A thin marker layer in silicon will receive 100 keV antimony at $10^{12}\ \mathrm{cm^{-2}}$. It can sit at 20, 38 or 56 nm. For a first design using averaged profiles, the densities of interstitials, $I$, and vacancies, $V$, at the layer must both be below $1\times10^{18}\ \mathrm{cm^{-3}}$ at $KF(R)t=1000$. Here $K$ is the recombination rate constant and $F(R)$ the peak density of displaced pairs. Choose the depth.

The model has short, forward-biased recoils. It averages defects over many ions, then lets them recombine where they are.

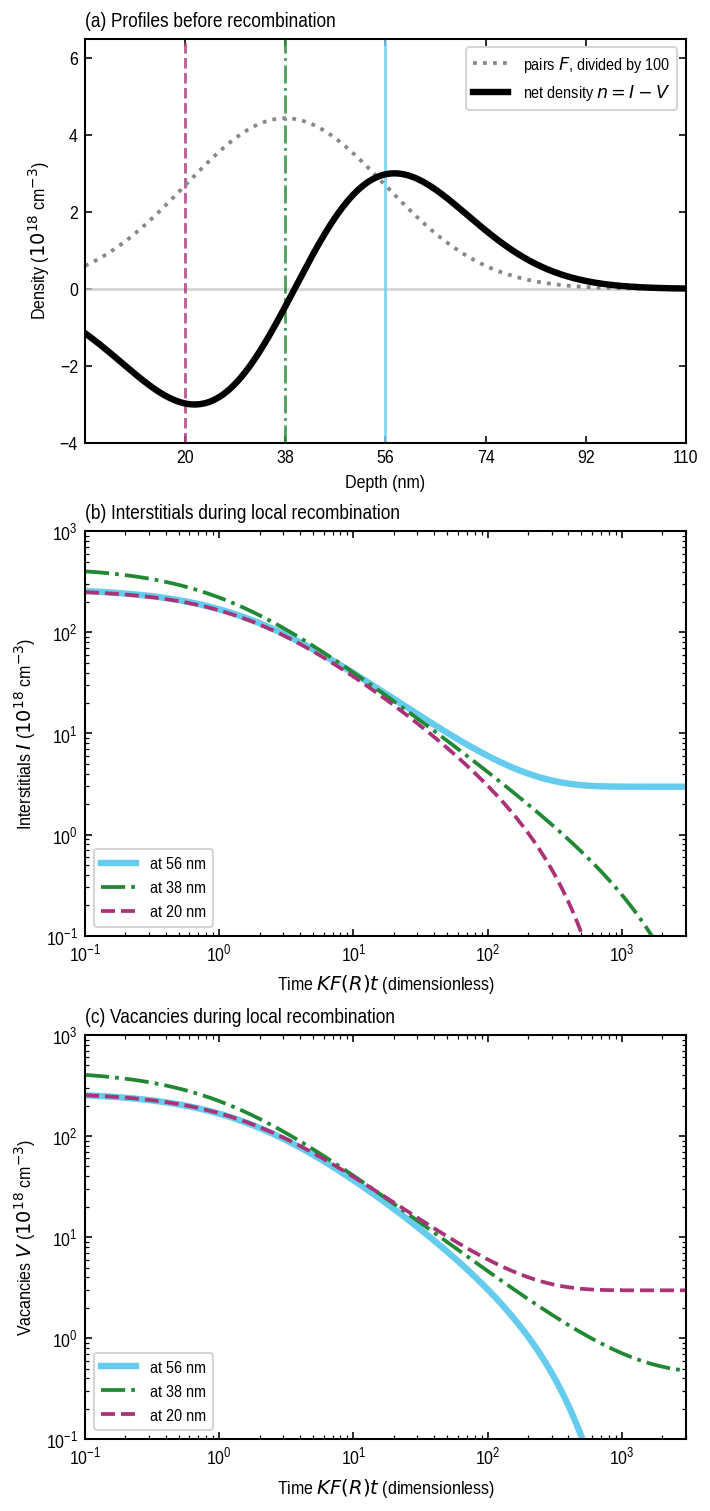

**Compare.** Recombination removes one interstitial with each vacancy, so $n=I-V$ stays fixed at every depth. The black curve in (a) therefore sets what must survive.

- **20 nm** is best if only interstitials harm the layer: its curve in (b) drops first. The plateau in (c) rules it out here.
- **56 nm** is best if only vacancies harm it. Now the plateau is in (b).
- **38 nm** starts with the most damage, yet is the only option that meets both limits. Its two populations are nearly equal, so they almost consume each other.

**Choice: 38 nm.** At time 1000 the vacancies are the tighter limit. The green curve in (c) reads about $0.7\times10^{18}\ \mathrm{cm^{-3}}$, a margin of about 30%. To find the margin in time, follow that curve back to where it passes $10^0$.

**Depth tolerance.** A shallower layer has a larger vacancy excess, $m=V-I$. Late in recombination, $V\approx m/(1-e^{-mKt})$. With $F(R)=4.43\times10^{20}\ \mathrm{cm^{-3}}$, $V$ reaches its limit at time 1000 when $m\approx0.85\times10^{18}\ \mathrm{cm^{-3}}$. In the same $10^{18}$ units, the black curve is at $-0.45$ at 38 nm and climbs by 0.27 per nm. The layer can therefore be $(0.85-0.45)/0.27\approx1.5$ nm too shallow. If the position can be adjusted, aim for the zero crossing, slightly deeper.

Longer recoils in a real cascade put that crossing nearer 45 nm. Recalculating the depth cannot remove random local excesses, about $3\times10^{19}\ \mathrm{cm^{-3}}$ in a 6 nm cube at the damage peak. With purely local recombination, these would break the limits at all three depths.